# Optimal truncation of the superadiabatic series

## Problem

A two-level system is driven slowly, and $\varepsilon>0$ is its adiabatic parameter. Its $n$-th superadiabatic basis is a time-dependent orthonormal basis in which the off-diagonal element of the Hamiltonian, called the coupling, is of order $\varepsilon^{n+1}$. The basis with $n=0$ is the adiabatic one. Suppose that the coupling has the size

$$g_n=C\,n!\left(\frac{\varepsilon}{t_c}\right)^{n+1},\qquad n=0,1,2,\dots,\tag{1}$$

where the constants $C>0$ and $t_c>0$ depend neither on $n$ nor on $\varepsilon$. The result to be proved has three parts:

1. The coupling is smallest at an order $n_*$ close to $t_c/\varepsilon$.
2. As $\varepsilon\to0$, its smallest value obeys
$$g_{\min}\sim G=C\sqrt{\frac{2\pi\varepsilon}{t_c}}\;e^{-t_c/\varepsilon}.\tag{2}$$
3. The series $\sum_n g_n$ diverges for every $\varepsilon>0$.

**(a)** Show how (1) arises in a model of the detuning ramp of a GaAs double-dot charge qubit. **(b)** Prove the result with Stirling's formula. **(c)** Prove it again by a method that does not use that formula. **(d)** Extend it to couplings that follow (1) asymptotically in $n$. **(e)** Evaluate it for the ramp. **(f)** State what each route assumes.

Throughout, $A\sim B$ means $A/B\to1$, and $\lfloor x\rfloor$ is the largest integer not above $x$. With the abbreviation $N=t_c/\varepsilon$, which need not be an integer,

$$g_n=\frac{C\,n!}{N^{n+1}},\qquad G=C\sqrt{\frac{2\pi}{N}}\;e^{-N}.$$

## (a) The ramp and its superadiabatic bases

### Hamiltonian and natural time

The model double dot holds one electron, has one state in each dot and is isolated from its surroundings. The tunnel splitting $\Delta>0$ is constant. The detuning, the energy of the right state minus that of the left state, is the slow coordinate and is ramped as $vt$ with $v>0$. With Pauli matrices, and $\sigma_z=+1$ for the left dot,

$$H(t)=\tfrac12\left(\Delta\,\sigma_x-vt\,\sigma_z\right).$$

Define

$$s=\frac{vt}{\Delta},\qquad \varepsilon=\frac{\hbar v}{\Delta^2},\qquad \tau=\int_0^s\sqrt{1+s'^2}\,ds'.$$

The instantaneous gap is $\Delta\sqrt{1+s^2}$. Dividing the Schrödinger equation by this gap gives

$$i\varepsilon\,\psi'=\tfrac12\left(\sin\theta\,\sigma_x+\cos\theta\,\sigma_z\right)\psi,\qquad \theta=\frac{\pi}{2}+\arctan s .$$

A prime on a function denotes $d/d\tau$ in this part, so that $\theta'=(1+s^2)^{-3/2}$. The time $\tau$, the constant $t_c$ and all couplings are dimensionless, and couplings are measured in units of the instantaneous gap.

Put $\psi=U\psi_0$ with $U=e^{-i\theta\sigma_y/2}$. This rotation turns the bracket into $\sigma_z$, and its time dependence adds $-i\varepsilon U^\dagger U'=-\tfrac12\varepsilon\theta'\sigma_y$. The Hamiltonian in the adiabatic basis is therefore the case $n=0$ of

$$H_n=\begin{pmatrix}1/2&\kappa_n\\ \kappa_n^*&-1/2\end{pmatrix},\qquad \kappa_0=\frac{i\varepsilon\theta'}{2}.$$

### Successive changes of basis

The first premise of the model is that terms of second and higher order in $\theta'$ and its derivatives are dropped. Put

$$\psi_n=e^{X_n}\psi_{n+1},\qquad X_n=\begin{pmatrix}0&-\kappa_n\\ \kappa_n^*&0\end{pmatrix}.$$

The transformation is unitary because $X_n$ is anti-Hermitian. To first order,

$$H_{n+1}=H_n+\tfrac12[\sigma_z,X_n]-i\varepsilon X_n'.$$

The commutator cancels the old coupling, and the last term supplies the new one, $\kappa_{n+1}=i\varepsilon\kappa_n'$. Hence

$$\kappa_n=\tfrac12\,(i\varepsilon)^{n+1}\,\frac{d^n\theta'}{d\tau^n}.\tag{3}$$

To the same order, the lower state of the $n$-th basis has the component $-\sum_{k<n}\kappa_k$ along the upper adiabatic state. The superadiabatic series is this sum continued to infinity. Its terms are the couplings, and truncating it after $n$ terms leaves the coupling $\kappa_n$.

### The singularities

The gap vanishes at the complex points $s=\pm i$. Integration along $s=iy$ places them at $\tau=\pm it_c$, with

$$t_c=\int_0^1\sqrt{1-y^2}\,dy=\frac{\pi}{4}.$$

To find the behaviour of $\theta'$ near $it_c$, put $y=\cos\beta$. As $\beta\to0$,

$$t_c+i\tau=\frac{\beta}{2}-\frac{\sin2\beta}{4}\sim\frac{\beta^3}{3},\qquad \theta'=\frac{1}{\sin^3\beta}\sim\frac1{\beta^3}.$$

Thus $(t_c+i\tau)\,\theta'\to1/3$, and the complex conjugate relation holds at $-it_c$. The second premise of the model is that $\theta'$ is replaced by the sum of these two leading singular terms:

$$\theta'=C\left(\frac{1}{t_c+i\tau}+\frac{1}{t_c-i\tau}\right),\qquad C=\frac13 .$$

The two premises together define what is called the pole model below. Carrying out the derivatives in (3) gives

$$\kappa_n=\frac{iC}{2}\,n!\,\varepsilon^{n+1}\left[\frac{1}{(t_c+i\tau)^{n+1}}+\frac{(-1)^n}{(t_c-i\tau)^{n+1}}\right].$$

For real $\tau$ write $t_c+i\tau=\rho e^{i\alpha}$, with $\rho=\sqrt{t_c^2+\tau^2}$ and $|\alpha|<\pi/2$. Then

$$|\kappa_n|=C\,n!\left(\frac{\varepsilon}{\rho}\right)^{n+1}\left|\cos\left[(n+1)\alpha+\frac{n\pi}{2}\right]\right|.\tag{4}$$

The factor before the cosine is the envelope of the coupling. It peaks at the anticrossing, $\tau=0$, and its peak value is (1). For even $n$ the coupling itself reaches this value there.

## (b) First derivation: ratio of terms and Stirling's formula

### Step 1. The best order

Equation (1) gives

$$\frac{g_{n+1}}{g_n}=\frac{n+1}{N}.\tag{5}$$

A further change of basis lowers the coupling if $n+1<N$ and raises it if $n+1>N$. The sequence therefore has its minimum at

$$n_*=\lfloor N\rfloor,\qquad 0\le\frac{t_c}{\varepsilon}-n_*<1.\tag{6}$$

If $N$ is an integer, the ratio (5) equals 1 at $n=N-1$, and the orders $N-1$ and $N$ share the minimum. If $N<1$, every ratio exceeds 1 and the adiabatic basis is the best one. This proves part 1.

### Step 2. Divergence

Fix any $\varepsilon>0$, so that $N$ is finite. Once $n+1\ge2N$, the ratio (5) is at least 2 and each step at least doubles the term. Hence $g_n\to\infty$. A series whose terms do not tend to zero diverges, which proves part 3. As a power series in $\varepsilon$, the sum $\sum_n g_n$ has radius of convergence zero.

### Step 3. Stirling's formula with a bound

For integers $m\ge1$ define

$$d_m=\ln m!-\left(m+\tfrac12\right)\ln m+m .$$

With $y=1/(2m+1)$ one has $1+1/m=(1+y)/(1-y)$, and the series of the logarithm gives

$$d_m-d_{m+1}=\left(m+\tfrac12\right)\ln\left(1+\frac1m\right)-1=\frac{y^2}{3}+\frac{y^4}{5}+\frac{y^6}{7}+\cdots$$

All terms are positive. Replacing every denominator by 3 produces a larger, geometric series, so

$$0<d_m-d_{m+1}<\frac{y^2}{3(1-y^2)}=\frac1{12m}-\frac1{12(m+1)}.\tag{7}$$

Thus $d_m$ decreases while $d_m-1/(12m)$ increases. The two sequences have a common limit $d$, and $r_m=d_m-d$ lies between 0 and $1/(12m)$.

The constant follows from Wallis's product in the form

$$\lim_{m\to\infty}\frac{4^m\,(m!)^2}{(2m)!\,\sqrt m}=\sqrt\pi .$$

Inserting $m!\sim e^{d}\,m^{m+1/2}e^{-m}$ makes the left side $e^d/\sqrt2$. Hence $e^d=\sqrt{2\pi}$ and

$$m!=\sqrt{2\pi m}\;m^m e^{-m}\,e^{r_m},\qquad 0<r_m<\frac1{12m}.\tag{8}$$

### Step 4. The smallest coupling

Let $N\ge1$ and write $N=m+f$, with $m=n_*$ and $0\le f<1$. Substituting (8) in $g_m=C\,m!/N^{m+1}$ and separating the factor $G$ gives

$$g_{\min}=C\sqrt{\frac{2\pi}{N}}\;e^{-N}\left(\frac mN\right)^{m+1/2}e^{f+r_m}.$$

The square root arises from the factor $\sqrt{2\pi m}$ of Stirling's formula and the one power of $1/N$ by which the exponent $m+1$ exceeds $m$. Taking logarithms,

$$\ln\frac{g_{\min}}{G}=r_m+q(f),\qquad q(f)=f-\left(m+\tfrac12\right)\ln\left(1+\frac fm\right).$$

The function $q$ accounts for the rounding of $N$ to an integer. Its derivative is

$$\frac{dq}{df}=\frac{f-\tfrac12}{m+f},$$

so $q$ falls up to $f=1/2$ and rises afterwards. At the ends, $q(0)=0$ and $q(1)=-(d_m-d_{m+1})$, which is negative by (7). Hence $q\le0$ on the whole interval. At the lowest point,

$$q\left(\tfrac12\right)=-\int_0^{1/2}\frac{\tfrac12-f}{m+f}\,df>-\frac1m\int_0^{1/2}\left(\tfrac12-f\right)df=-\frac1{8m}.$$

Combining these bounds with those on $r_m$ yields

$$e^{-1/(8n_*)}<\frac{g_{\min}}{G}<e^{1/(12n_*)}.\tag{9}$$

As $\varepsilon\to0$, the order $n_*$ grows without limit and both bounds tend to 1. Therefore

$$\boxed{\,g_{\min}=C\sqrt{\frac{2\pi\varepsilon}{t_c}}\;e^{-t_c/\varepsilon}\left[1+O\!\left(\frac{\varepsilon}{t_c}\right)\right]\,}$$

which proves part 2.

## (c) Second derivation: generating function and Fourier integral

This route treats the reciprocals of the couplings, all orders at once. It uses no result of (b).

### Step 1. The generating function

Define the positive numbers

$$p_n=\frac{C\,e^{-N}}{N\,g_n}=e^{-N}\frac{N^n}{n!}.\tag{10}$$

The smallest coupling corresponds to the largest $p_n$. The exponential series gives, for every complex $w$,

$$\sum_{n=0}^\infty p_n w^n=e^{N(w-1)}.\tag{11}$$

### Step 2. Divergence

At $w=1$, equation (11) reads $\sum_n p_n=1$. The terms of a convergent series tend to zero, so $p_n\to0$ for every finite $N$. By (10), $g_n\to\infty$, and $\sum_n g_n$ diverges for every $\varepsilon>0$. This proves part 3. It also shows that the $p_n$ have a largest member, so that a best order $n_*$ exists.

### Step 3. An integral for every order

Put $w=e^{i\varphi}$ in (11). The series converges uniformly in $\varphi$, so it may be multiplied by $e^{-in\varphi}$ and integrated term by term. Orthogonality of the Fourier modes leaves

$$p_n=\frac1{2\pi}\int_{-\pi}^{\pi}\exp\left[N\left(e^{i\varphi}-1\right)-in\varphi\right]d\varphi .$$

Introduce the scaled variables

$$u=\sqrt N\,\varphi,\qquad z=\frac{n-N}{\sqrt N}.$$

The integral becomes

$$\sqrt N\,p_n=\frac1{2\pi}\int_{-\pi\sqrt N}^{\pi\sqrt N}e^{A(u)}\,e^{-izu}\,du,\qquad A(u)=N\left(e^{i\varphi}-1-i\varphi\right).\tag{12}$$

The order $n$ now enters through $e^{-izu}$, a factor of modulus 1. The leading term of the Taylor series of $A$ is $-u^2/2$. We therefore compare (12) with the Gaussian integral

$$\frac1{2\pi}\int_{-\infty}^{\infty}e^{-u^2/2}\,e^{-izu}\,du=\frac{e^{-z^2/2}}{\sqrt{2\pi}}.\tag{13}$$

### Step 4. A bound that holds for all orders

Taylor's theorem for real $\varphi$ gives $|e^{i\varphi}-1-i\varphi+\varphi^2/2|\le|\varphi|^3/6$, so

$$\left|A+\frac{u^2}{2}\right|\le\frac{|u|^3}{6\sqrt N}.$$

For $|\varphi|\le\pi$ one has $|\sin(\varphi/2)|\ge|\varphi|/\pi$, and hence

$$\operatorname{Re}A=-2N\sin^2\frac\varphi2\le-\frac{2u^2}{\pi^2}.$$

The exponent $-u^2/2$ obeys the same upper bound, since $\pi^2>4$. For complex $a$ and $b$, integrating the exponential along the segment between them shows that $|e^a-e^b|$ is at most $|a-b|$ times the larger of $|e^a|$ and $|e^b|$. Inside the range of (12), the two integrals therefore differ by at most

$$\frac1{2\pi}\int_{-\infty}^{\infty}\frac{|u|^3}{6\sqrt N}\,e^{-2u^2/\pi^2}\,du=\frac{1}{12\pi\sqrt N}\cdot\frac{\pi^4}{4}=\frac{\pi^3}{48\sqrt N}.$$

The part of (13) outside that range, where $|u|>L=\pi\sqrt N$, is at most

$$\frac1\pi\int_L^\infty\frac uL\,e^{-u^2/2}\,du=\frac{e^{-L^2/2}}{\pi L}<\frac1{\pi^2\sqrt N}.$$

The sum of the two coefficients is $\pi^3/48+1/\pi^2$ = 0.747, which is less than 1. So (12) and (13) differ by less than $1/\sqrt N$. By (10), $\sqrt{2\pi N}\,p_n=G/g_n$, and multiplication by $\sqrt{2\pi}$ gives

$$\left|\frac{G}{g_n}-e^{-z^2/2}\right|<\eta,\qquad \eta=\sqrt{\frac{2\pi}{N}},\tag{14}$$

for every $n\ge0$ and every $N>0$.

### Step 5. The smallest coupling

Since $e^{-z^2/2}\le1$, the bound (14) gives $G/g_n<1+\eta$ at every order. Some non-negative integer lies within distance 1 of $N$. For that order $z^2\le1/N$, and so $e^{-z^2/2}\ge1-1/(2N)$. The largest of the values $G/g_n$ therefore satisfies

$$1-\frac1{2N}-\eta<\frac{G}{g_{\min}}<1+\eta .\tag{15}$$

Both bounds tend to 1 as $N\to\infty$, so

$$\boxed{\,g_{\min}=C\sqrt{\frac{2\pi\varepsilon}{t_c}}\;e^{-t_c/\varepsilon}\left[1+O\!\left(\sqrt{\frac{\varepsilon}{t_c}}\right)\right]\,}$$

which proves part 2.

### Step 6. The best order

Let $z_*$ be the value of $z$ at a best order. Equations (14) and (15) give

$$e^{-z_*^2/2}>\frac{G}{g_{\min}}-\eta>1-\frac1{2N}-2\eta .$$

Hence $z_*^2=O(N^{-1/2})$. Since $n_*-N=\sqrt N z_*$,

$$n_*=N+O\!\left(N^{1/4}\right),\qquad n_*\sim\frac{t_c}{\varepsilon},$$

which proves part 1.

The bound (14) also gives the shape of the minimum. If $N\to\infty$ with $z$ bounded, then

$$g_n\sim G\exp\left[\frac{(n-N)^2}{2N}\right].\tag{16}$$

In this limit, missing the best order by $\sqrt{2N}$ raises the coupling by the factor $e$.

## (d) Couplings that follow (1) asymptotically

Let the couplings be $\tilde g_n=a_ng_n$, where the $a_n$ are positive, do not depend on $\varepsilon$ and tend to 1 as $n\to\infty$. Then $\tilde g_n\to\infty$, and the series still diverges for every $\varepsilon>0$.

Choose $0<\delta<1$, and then $n_0$ such that $|a_n-1|<\delta$ for $n\ge n_0$. The finitely many couplings with $n<n_0$ are constant multiples of powers of $\varepsilon$, whereas $g_{\min}$ falls faster than any power. For small enough $\varepsilon$, each of them therefore exceeds $2g_{\min}$, and also $n_*\ge n_0$. It follows that

$$(1-\delta)\,g_{\min}\le\min_n\tilde g_n\le(1+\delta)\,g_{\min}.$$

Since $\delta$ is arbitrary, $\min_n\tilde g_n\sim G$. At an order that minimises $\tilde g_n$, the ratio $g_n/g_{\min}$ lies between 1 and $(1+\delta)/(1-\delta)$, so it tends to 1. By (14), $z\to0$ there, and the best order is $N+o(\sqrt N)$. All three parts of the result carry over.

This extension covers the pole model when size means the maximum of $|\kappa_n|$ over real $\tau$. For even $n$, equation (4) gives $a_n=1$. For odd $n$, use $\rho=t_c/\cos\alpha$ and evaluate (4) at $\alpha=\pi/(2n+2)$. This shows that

$$\cos^{n+1}\frac{\pi}{2n+2}\le a_n\le1,$$

and the lower bound tends to 1.

The series $\sum_n\kappa_n$ of the pole model diverges at every real $\tau$. Its envelope is (1) with $t_c$ replaced by $\rho$, and so tends to infinity. The argument of the cosine in (4) advances by $\alpha+\pi/2$ at each order. Because $|\sin(a-b)|\le|\cos a|+|\cos b|$ for real $a$ and $b$, at least one of any two consecutive cosines has a modulus of $\tfrac12\cos\alpha$ or more. This number is positive, so the terms do not tend to zero.

## (e) Values for the ramp

With $t_c=\pi/4$ and $\varepsilon=\hbar v/\Delta^2$,

$$N=\frac{\pi\Delta^2}{4\hbar v}.$$

Take an assumed tunnel splitting $\Delta$ = 0.02 meV. The following values belong to the pole model with this splitting. By (5), the first superadiabatic basis improves on the adiabatic one if $N>1$, that is, for ramp rates below $\pi\Delta^2/(4\hbar)$ = 0.477 meV/ns. For four given rates, equations (1), (2) and (6) yield:

| $v$ (meV/ns) | $\varepsilon$ | $N$ | $n_*$ | $g_{\min}/C$ | $G/C$ | $g_{\min}/G$ |
|---|---|---|---|---|---|---|
| 0.2 | 0.329 | 2.39 | 2 | 0.147 | 0.149 | 0.9862 |
| 0.1 | 0.165 | 4.77 | 4 | 0.00969 | 0.00970 | 0.9987 |
| 0.05 | 0.0823 | 9.55 | 9 | 5.78 × 10⁻⁵ | 5.80 × 10⁻⁵ | 0.9957 |
| 0.025 | 0.0411 | 19.1 | 19 | 2.94 × 10⁻⁹ | 2.93 × 10⁻⁹ | 1.0022 |

Each entry of the last column lies within the bounds (9).

The coupling $g_n/C$ is plotted against the order for the three slowest rates at $\Delta$ = 0.02 meV, with $n!$ continued as $\Gamma(n+1)$ between the integers. Each curve falls to a minimum and then rises, and the point $(N,\,G/C)$ given by (2) lies close to that minimum. Halving the rate doubles $N$, so the minimum moves to about twice the order and deepens exponentially.

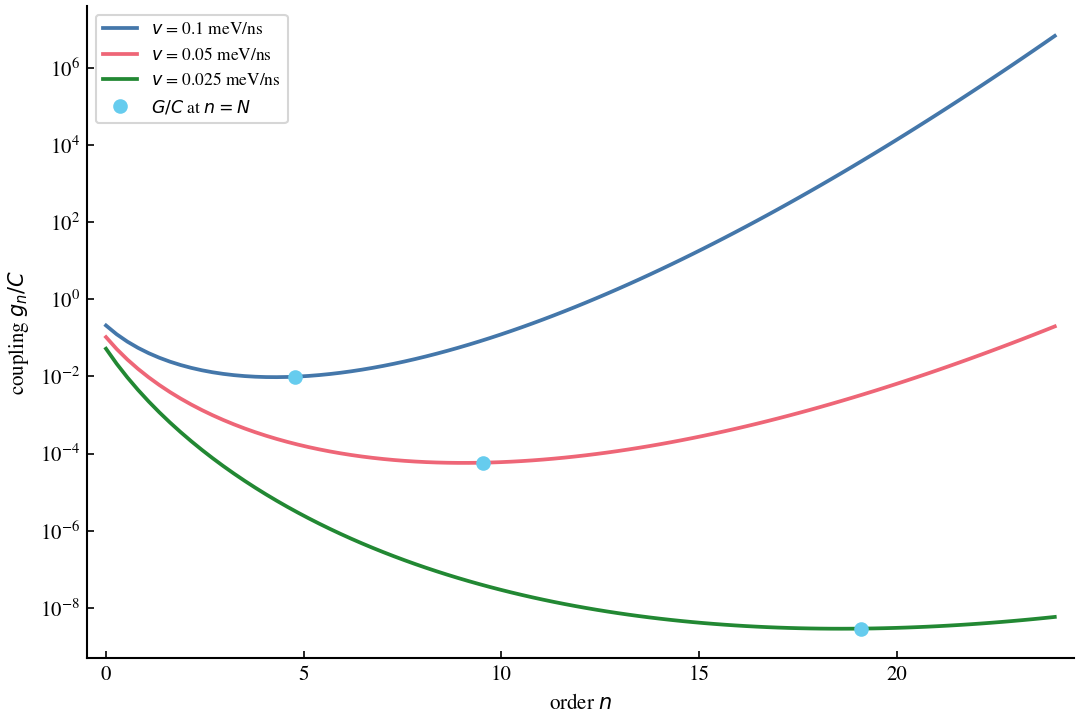

At the rate 0.1 meV/ns the couplings fall and then rise as follows:

| $n$ | 0 | 2 | 3 | 4 | 5 | 8 | 11 |
|---|---|---|---|---|---|---|---|
| $g_n/C$ | 0.210 | 0.0184 | 0.0116 | 0.00969 | 0.0102 | 0.0314 | 0.286 |

The best basis lowers the coupling by a factor of 21.6 relative to the adiabatic basis. From $n=11$ on, the coupling is larger than in the adiabatic basis. With $C=1/3$, the smallest coupling corresponds at the anticrossing to the energy $\Delta\,g_{\min}$ = 6.46 × 10⁻⁵ meV.

The duration of the optimal coupling follows from (4). Relative to its peak, the envelope is $(1+\tau^2/t_c^2)^{-(n+1)/2}$. Put $n=n_*$ and $\tau=x\sqrt{\varepsilon t_c}$. At fixed $x$ and $N\to\infty$,

$$\left(1+\frac{x^2}{N}\right)^{-(n_*+1)/2}\to e^{-x^2/2}.$$

In this limit $\tau\to0$, so that $s\sim\tau$. The envelope is then a Gaussian in the laboratory time, with standard deviation

$$\sigma_t=\frac{\Delta}{v}\sqrt{\varepsilon t_c}=\sqrt{\frac{\pi\hbar}{4v}},$$

which does not depend on $\Delta$. At 0.1 meV/ns this formula gives 0.0719 ns.

## (f) What each route assumes

**Both routes** take (1) as their premise, with positive constants $C$ and $t_c$ that depend neither on the order nor on $\varepsilon$. Since the best order grows as $1/\varepsilon$, the premise must hold jointly in $n$ and $\varepsilon$; part (d) relaxes it to a factor $a_n\to1$ that does not depend on $\varepsilon$. The divergence is a statement about $n\to\infty$ at any fixed $\varepsilon>0$. Equation (2) is a statement about $\varepsilon\to0$, with the order chosen anew for each $\varepsilon$. Neither route uses any other property of the Hamiltonian.

**The first route** uses the ratio (5) of consecutive couplings, which fixes the best order and proves the divergence for every $N>0$. For the size it uses Stirling's formula, obtained from the series of the logarithm and Wallis's product. The bounds (9) require $N\ge1$, that is, $\varepsilon\le t_c$. The route locates the best order at $\lfloor t_c/\varepsilon\rfloor$ and bounds the relative error of (2) by a quantity of order $\varepsilon/t_c$.

**The second route** uses the fact that the reciprocals of the couplings are proportional to the terms of an exponential series. Its tools are the orthogonality of Fourier modes, Taylor's theorem and the Gaussian integral. It needs neither Stirling's formula nor the ratio of consecutive terms. The bound (14) holds for every $N>0$, and the size and the best order follow from it as $N\to\infty$. The route locates the best order to within $O(N^{1/4})$, bounds the relative error of (2) by a quantity of order $\sqrt{\varepsilon/t_c}$, and yields the profile (16).

**The application to the double dot** adds the premises of part (a). An isolated two-level system with constant splitting and a linear ramp gives $\varepsilon=\hbar v/\Delta^2$ and $t_c=\pi/4$. The form (1) with $C=1/3$ rests in addition on the two premises of the pole model: first order in $\theta'$, and the replacement of $\theta'$ by its two leading singular terms.